\section*{Third-order intercept of a source-degenerated JFET}

\textbf{Lecturer:} Here is the problem. A model n-channel silicon JFET in saturation obeys $I=K(V_{GS}-V_P)^2$, with assumed pinch-off voltage $V_P=-2\,\mathrm{V}$ and assumed current $I_{DSS}=10\,\mathrm{mA}$ at $V_{GS}=0$. An unbypassed resistor $R=100\,\Omega$ joins source to ground, and the gate bias sets a quiescent current $I_0=2.5\,\mathrm{mA}$. The input $V$, measured from gate to ground, carries two tones of incommensurate frequencies, each with peak amplitude $a=0.1\,\mathrm{V}$. Take a memoryless response, no gate current and no dependence on drain voltage. Find:

(a) the input intercept amplitude $A$ per tone;

(b) the current at $2\omega_1-\omega_2$ relative to one fundamental;

(c) the $R$ that minimizes $A$ at the same $I_0$.

\textbf{Student:} A square law has no cubic term, so $A$ is infinite.

\textbf{Lecturer:} In terms of $V_{GS}$, yes. But the input is $V=V_{GS}+RI$. With $u=V_{GS}-V_P$,
\begin{equation}
V-V_P=u+KRu^2,\qquad \frac{dV}{du}=1+x,\qquad x=2KRu .
\end{equation}
Let primes denote $d/dV$. Differentiating $I=Ku^2$ gives
\begin{equation}
g_m=\frac{2Ku}{1+x},\quad g_m'=\frac{2K}{(1+x)^3},\quad g_m''=-\frac{12K^2R}{(1+x)^5}.
\end{equation}
Feedback turns the quadratic term into a cubic one.

\textbf{Student:} And the intercept?

\textbf{Lecturer:} The cubic part of the current is $g_m''v^3/6$. For $v=a(\cos\omega_1t+\cos\omega_2t)$, $v^3$ contains $\tfrac34a^3\cos(2\omega_1-\omega_2)t$. The leading product amplitude is therefore $|g_m''|a^3/8$, and the leading fundamental is $g_ma$. They are equal at $a=A$:
\begin{equation}
A^2=8\left|\frac{g_m}{g_m''}\right|=\frac{8u^2(1+x)^4}{3x}.
\end{equation}
Now the numbers:
\begin{equation}
K=\frac{I_{DSS}}{V_P^2}=2.50\,\mathrm{mA/V^2},\qquad u=\sqrt{I_0/K}=1\,\mathrm{V},
\end{equation}
\begin{equation}
x=2KRu=0.500,\qquad A=u(1+x)^2\sqrt{\frac{8}{3x}}=5.20\,\mathrm{V}.
\end{equation}

\textbf{Student:} Impossible. The bias sits $u+RI_0=1.25\,\mathrm{V}$ above pinch-off. A swing of $A$ would cut the channel off.

\textbf{Lecturer:} It would. $A$ is where the two leading terms meet when extrapolated, not an operating amplitude. At the actual drive their ratio is
\begin{equation}
\frac{|g_m''|a^3/8}{g_ma}=\left(\frac{a}{A}\right)^2,
\end{equation}
which puts the product 68.63 dB below a fundamental.

\textbf{Student:} You dropped the higher orders.

\textbf{Lecturer:} Then keep them. Solve the first equation for $u(V)$ and project the full $Ku^2$ onto both frequencies: the result is 68.59 dB below. Throughout this swing $0<u<|V_P|$, so the channel conducts and the gate junction stays reverse biased.

\textbf{Student:} Still, more degeneration must mean a higher intercept.

\textbf{Lecturer:} Test that at fixed $I_0$, hence fixed $u$, readjusting the gate bias:
\begin{equation}
\frac{d\ln A^2}{dx}=\frac{4}{1+x}-\frac1x=\frac{3x-1}{x(1+x)}.
\end{equation}
$A$ falls until $x=1/3$ and rises beyond it. The minimum lies at
\begin{equation}
R=\frac{1}{6Ku}=66.7\,\Omega,\qquad A_{\min}=\frac{32\sqrt2}{9}\,u=5.03\,\mathrm{V}.
\end{equation}

\textbf{Student:} So starting from $R=0$, the first ohms lower the intercept.

\textbf{Lecturer:} Yes: they create the cubic term. Past $x=1/3$, the factor $(1+x)^4$ outweighs the $1/x$.

$R$ runs along the horizontal axis of the plot and $A$ along the vertical, with $I_0=2.5\,\mathrm{mA}$, $I_{DSS}=10\,\mathrm{mA}$ and $V_P=-2\,\mathrm{V}$ held fixed. The intercept drops steeply at small $R$, passes through a shallow minimum at $66.7\,\Omega$ and then climbs more gently.

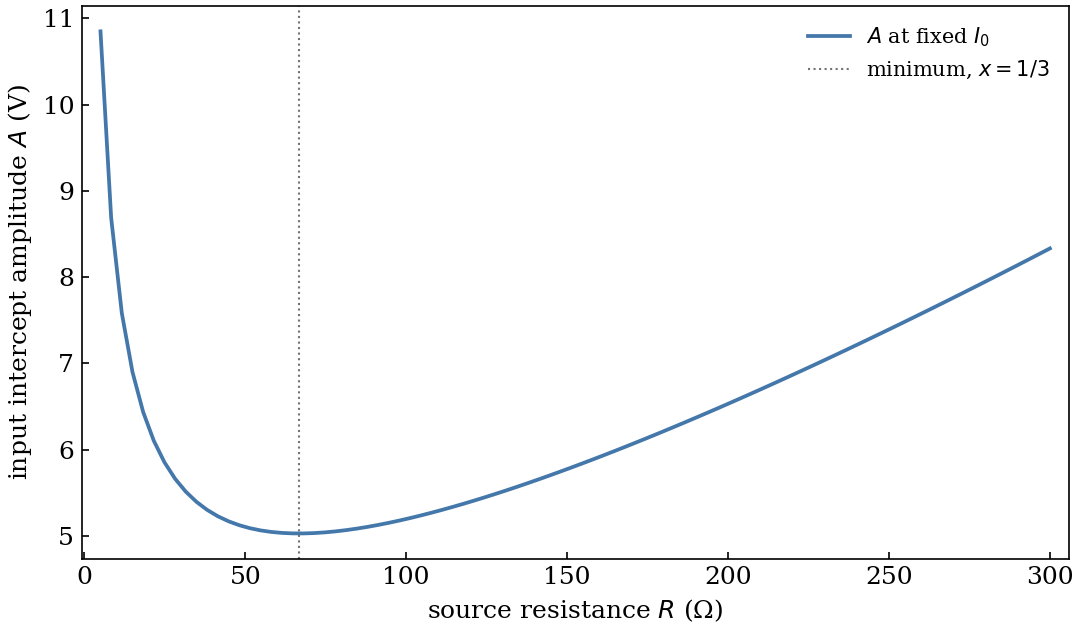

